# Appendix: Upper temperature of self-limited growth set by ligand decomposition

An atomic layer deposition cycle is taken to consist of a metal precursor pulse of length $t$, a purge, an oxidant pulse and a second purge. Gas and surface are held at one constant absolute temperature $T$. The ligands of a precursor molecule, or of the fragment it leaves on the surface, decompose by an irreversible first-order step with the rate constant

$$k=A\,e^{-E/RT}. \tag{1}$$

Here $R$ is the molar gas constant. The prefactor $A>0$ and the molar barrier $E>0$ are independent of temperature and coverage, so $k$ rises monotonically with $T$ and stays below $A$. The tolerated amount of decomposition is $f$, with $0<f<1$, and $u$ denotes the time since the start of the pulse.

## Problem 1. Decay of a fixed population

A population of intact molecules or adsorbed fragments is present at $u=0$ and is not replenished. Find the fraction $x$ that has decomposed at $u=t$, and express $x<f$ as a condition on $k$. Adapt the condition to precursor that flows through a heated zone.

**Solution.** The intact number $n$ obeys $dn/du=-kn$, so $n(u)=n(0)e^{-ku}$. The decomposed fraction is

$$x=\int_0^t k\,e^{-ku}\,du=1-e^{-kt}. \tag{2}$$

Since $x$ increases with $kt$, the requirement $x<f$ is equivalent to

$$kt<\lambda,\qquad \lambda\equiv-\ln(1-f). \tag{3}$$

This covers a layer adsorbed at the start of the pulse and a charge of gas enclosed for the time $t$, each with its own $A$ and $E$. In a flow where every molecule spends the same residence time $\tau$ in the heated zone before it reaches the surface, Eqs. (2) and (3) hold with $\tau$ in place of $t$. If $\tau\le t$, the condition written with the pulse length is therefore sufficient for the incoming gas as well.

## Problem 2. From the rate constant to a temperature

Convert Eq. (3) into an upper temperature. Find its form for small $f$, and bound the difference between the two forms.

**Solution.** Inserting Eq. (1) into Eq. (3) and taking logarithms gives

$$\frac{E}{RT}>\ln\frac{At}{\lambda}.$$

If $At\le\lambda$, the right side is not positive and every temperature meets the requirement. If $At>\lambda$, which is assumed from here on, both sides are positive and the requirement is equivalent to

$$T<T_\lambda=\frac{E}{R\ln(At/\lambda)}. \tag{4}$$

The series $\lambda=f+f^2/2+f^3/3+\dots$ begins with $f$. Keeping this first term defines

$$T_*=\frac{E}{R\ln(At/f)}=\frac{E}{RL},\qquad L\equiv\ln\frac{At}{f}. \tag{5}$$

Term-by-term comparison with the geometric series shows that $f<\lambda<f/(1-f)$. The quantity $\delta=\ln(\lambda/f)$ thus lies between $0$ and $\lambda$, and its expansion is $\delta=f/2+O(f^2)$. Because $\ln(At/\lambda)=L-\delta$,

$$0<\frac{T_\lambda-T_*}{T_\lambda}=\frac{\delta}{L}<\frac{\lambda}{L}. \tag{6}$$

Hence $T<T_*$ is sufficient for $x<f$. For small $f$ the threshold $T_\lambda$ exceeds $T_*$ by the relative amount $f/(2L)$, to leading order.

## Problem 3. Decomposition with refilling of sites

Consider a surface of equivalent sites, all empty at $u=0$, of which a fraction $\theta$ later carries intact fragments with one metal atom each. Empty sites fill at a rate $a$ per site, which is constant during the pulse and independent of temperature. An intact fragment blocks its site and does not desorb. A fragment that decomposes leaves its metal atom in the film and reopens the site, and no metal arrives by any other route.

Find the number $D$ of decomposed fragments per site and the number $N$ of metal atoms per site at the end of the pulse. Show how decomposition removes the saturation of growth.

**Solution.** The balance of filling and decomposition is

$$\frac{d\theta}{du}=a(1-\theta)-k\theta .$$

With $b=a+k$ and $\theta(0)=0$, its solution is

$$\theta(u)=\frac{a}{b}\left(1-e^{-bu}\right). \tag{7}$$

Fragments decompose at the rate $k\theta$ per site, so

$$D=k\int_0^t\theta\,du=\frac{ak}{b}\left[t-\frac{1-e^{-bt}}{b}\right]. \tag{8}$$

Each adsorbed metal atom belongs either to an intact fragment or to a decomposed one:

$$N=\int_0^t a(1-\theta)\,du=\theta(t)+D. \tag{9}$$

Let the oxidant remove the remaining ligands and restore the original number of empty sites, and let each metal atom add the same volume of oxide. The growth per cycle is then $g=g_0N$, where $g_0$ is the thickness that corresponds to one metal atom per site.

For $k=0$, Eq. (9) gives $N=1-e^{-at}$, and the growth saturates at $g_0$. For $k>0$ the slope $dN/dt=a[1-\theta(t)]$ tends to $ak/(a+k)$ at long times, so the growth increases without bound as the pulse is lengthened. We call growth *self-limited within the tolerance $f$* when $D<f$. By Eq. (9) this ensures $g<(1+f)g_0$.

In the limit of fast adsorption, $a\to\infty$ at fixed $k$ and $t$,

$$\theta(t)\to1,\qquad D\to kt,\qquad g\to g_0(1+kt). \tag{10}$$

The condition $D<f$ becomes $kt<f$, which is equivalent to $T<T_*$ without any expansion in $f$. Refilling keeps the intact population constant, so the linear count $kt$ takes the place of $1-e^{-kt}$.

## Problem 4. The threshold at a finite adsorption rate

Show that $T<T_*$ remains sufficient for finite $a$. For $at>1+f$, find a temperature above which the tolerance is exceeded.

**Solution.** By Eq. (7), $\theta$ increases with time and stays below $1$. The integral in Eq. (8) therefore obeys

$$D<kt\,\theta(t)<kt. \tag{11}$$

For $T\le T_*$ we have $kt\le f$ and thus $D<f$. The share of the deposited metal that comes from decomposed fragments is also below $f$, because $D/N<D/\theta(t)<kt$.

A lower bound follows from $(1-e^{-bt})/b<1/b<1/a$:

$$D>\frac{ak}{b}\left(t-\frac1a\right)=\frac{k(at-1)}{a+k}.$$

For $at>1+f$ the right side increases with $k$ and reaches $f$ at $k=af/(at-1-f)$. This value can be written as $kt=fe^{\eta}$, with

$$\eta=\ln\frac{at}{at-1-f}.$$

Provided $\eta<L$, Eq. (1) attains it at

$$T_+=\frac{E}{R(L-\eta)}, \tag{12}$$

and $D>f$ for all $T\ge T_+$. Since $D$ is continuous in $T$, there is a temperature $T_c$ with $D=f$, and any such temperature satisfies

$$T_*<T_c<T_+,\qquad \frac{T_+-T_*}{T_+}=\frac{\eta}{L}. \tag{13}$$

As $at$ grows, $\eta$ tends to zero and the bracket closes on $T_*$.

## Problem 5. Sensitivity of the limit

Find how $T_*$ responds to changes of $E$, $A$, $t$ and $f$, and how $kt$ grows once $T_*$ is passed.

**Solution.** Logarithmic differentiation of Eq. (5) gives

$$\frac{dT_*}{T_*}=\frac{dE}{E}-\frac1L\left(\frac{dA}{A}+\frac{dt}{t}-\frac{df}{f}\right). \tag{14}$$

A small relative change of the barrier thus shifts $T_*$ by $L$ times as much, in magnitude, as the same relative change of prefactor, pulse length or tolerance. If $At/f$ is multiplied by a finite factor $r$, with $L+\ln r>0$, the limit becomes

$$T_*'=T_*\,\frac{L}{L+\ln r}. \tag{15}$$

To express $kt$ through $T_*$, substitute $At=fe^{L}$ and $E/R=LT_*$ into Eq. (1):

$$kt=f\exp\left[L\left(1-\frac{T_*}{T}\right)\right]. \tag{16}$$

The slope of $\ln(kt)$ against $T$ at the limit is $L/T_*$. The temperature scale over which $kt$ changes by a factor $e$ near the limit is therefore $T_*/L=RT_*^2/E$.

## Problem 6. The shortest pulse and the purge

(a) How far can $T_*$ be raised by shortening the pulse, if the coverage must reach $1-\varepsilon$, with $0<\varepsilon<1$? (b) The pulse is followed by a purge of length $t_p$, during which no precursor arrives. Find a temperature below which the decomposition in pulse and purge together stays under $f$.

**Solution.** (a) Equation (7) can be written as an integral and bounded by means of $b>a$:

$$\theta(t)=a\int_0^t e^{-bu}\,du<a\int_0^t e^{-au}\,du=1-e^{-at}.$$

A coverage of $1-\varepsilon$ therefore requires

$$t>t_{\min}=\frac{\ln(1/\varepsilon)}{a}. \tag{17}$$

Since $T_*$ falls with increasing $t$, it remains below the value of Eq. (5) at $t_{\min}$, provided $At_{\min}>f$.

(b) During the purge the intact fragments form a fixed population, to which Eq. (2) applies. No metal is added or lost, so $N$ is unchanged, while the number of decomposed fragments per site rises to

$$D_{\mathrm{tot}}=D+\theta(t)\left(1-e^{-kt_p}\right)<k(t+t_p). \tag{18}$$

The inequality uses Eq. (11), $\theta<1$ and $1-e^{-kt_p}<kt_p$. Equation (5) with $t+t_p$ in place of $t$ is thus sufficient for $D_{\mathrm{tot}}<f$. The excess growth is governed by the pulse length, whereas the count of decomposed fragments depends on the whole time before the oxidant arrives.

## Problem 7. Hf(NMe₂)₄ fragments in a 0.5 s pulse

A pulse of Hf(NMe₂)₄, where Me is CH₃, lasts 0.5 s and leaves hafnium dimethylamido fragments on an oxide surface. Describe them by the model of Problem 3, with an assumed prefactor $A$ of 10¹³ s⁻¹, an assumed barrier $E$ of 160 kJ/mol and an assumed filling rate $a$ of 20 s⁻¹. All results below belong to this model. The tolerance $f$ is 0.01.

(a) Find $T_*$, $T_\lambda$ and $T_c$. (b) Compare the growth on both sides of the limit. (c) Evaluate the sensitivities, and the gain from a shorter pulse when $\varepsilon$ is 0.01. (d) Include a purge of 5 s, and incoming molecules with an assumed residence time of 0.05 s and, by assumption, the same $A$ and $E$.

**Solution.** (a) The ratio $At/f$ is 5.0 × 10¹⁴, so $L$ is 33.85. Equation (5) gives a limit $T_*$ of 568.6 K, at which $k=f/t$ is 0.020 s⁻¹. The threshold $T_\lambda$ of a layer that is not refilled lies 0.084 K higher, by Eq. (4).

The product $at$ is 10, which exceeds $1+f$, and $\eta$ is 0.106. Equation (12) places $T_+$ at 1.794 K above $T_*$. Solving $D=f$ numerically with Eq. (8) places $T_c$ at 1.792 K above $T_*$, inside the bracket of Eq. (13).

(b) Equations (1) and (7) to (9) give the following values. The last column is the growth for a pulse of twice the length.

| $T$ (K) | $kt$ | $\theta(t)$ | $D$ | $g/g_0$, pulse $t$ | $g/g_0$, pulse $2t$ |
|---|---|---|---|---|---|
| 520 | 4.24 × 10⁻⁴ | 0.9999 | 3.81 × 10⁻⁴ | 1.0003 | 1.0008 |
| 560 | 0.00596 | 0.9994 | 0.00536 | 1.0047 | 1.0107 |
| 600 | 0.0589 | 0.9941 | 0.0527 | 1.0468 | 1.1054 |
| 640 | 0.437 | 0.9581 | 0.379 | 1.3368 | 1.7556 |

The first two temperatures lie below $T_*$. There $D<f$, and doubling the pulse adds less than $fg_0$ to the growth per cycle. The last two lie above $T_+$, where $D>f$, and in both cases doubling the pulse adds more than $fg_0$.

The growth per cycle $g/g_0$ from Eq. (9) is plotted against temperature for pulses of 0.5 s and 1.0 s, with $A$, $E$ and $a$ held at their assumed values. At low temperature both curves lie close to one metal atom per site, and each stays under $1+f$ up to its own limit $T_*$, which is 568.6 K for the shorter pulse and 557.2 K for the longer. Beyond these limits the curves rise steeply and move apart, so the growth depends more and more on the pulse length.

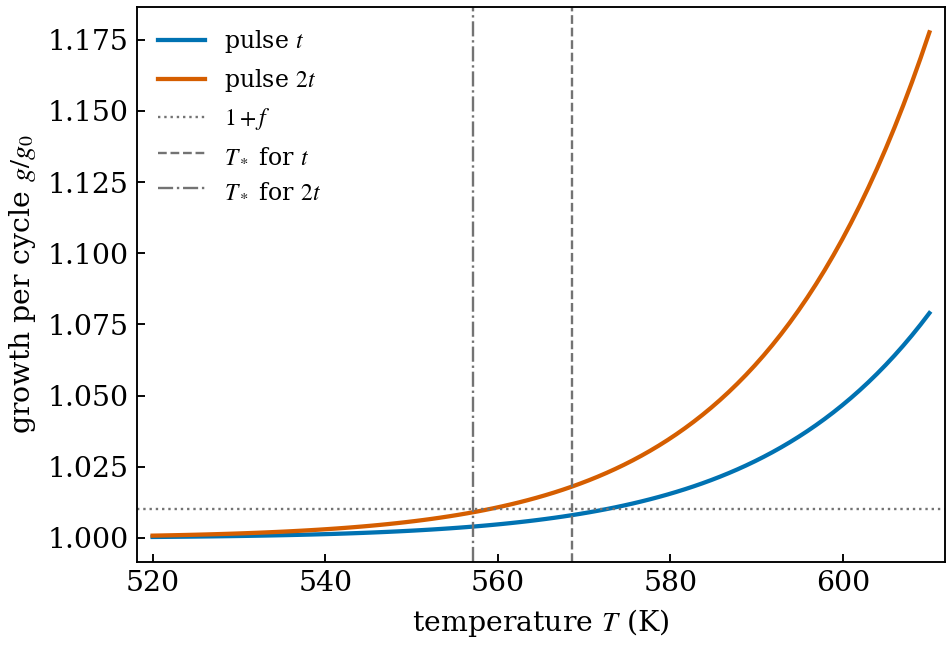

(c) The scale $T_*/L$ is 16.8 K. By Eq. (15), doubling the pulse lowers $T_*$ by 11.4 K, and a tenfold prefactor lowers it by 36.2 K. Raising the barrier by 10 kJ/mol raises it by 35.5 K.

At $T_*$ the coverage at the end of the pulse is 0.9990, which exceeds $1-\varepsilon$. Equation (17) gives a $t_{\min}$ of 0.230 s, so no shortening of the pulse that preserves the required coverage can raise $T_*$ beyond 582 K.

(d) By Eq. (18), a temperature below 531 K keeps the decomposition in pulse and purge together under $f$. For the incoming molecules, Eq. (4) with $\tau$ in place of $t$ gives 610 K. This lies above $T_+$, so the adsorbed fragments reach the tolerance at a lower temperature than the gas does.

With the assumed parameters, growth in the 0.5 s pulse is therefore self-limited within the tolerance 0.01 for

$$T<T_*=\frac{E}{R\ln(At/f)},$$

that is, below 568.6 K, and it exceeds that tolerance above 570.4 K.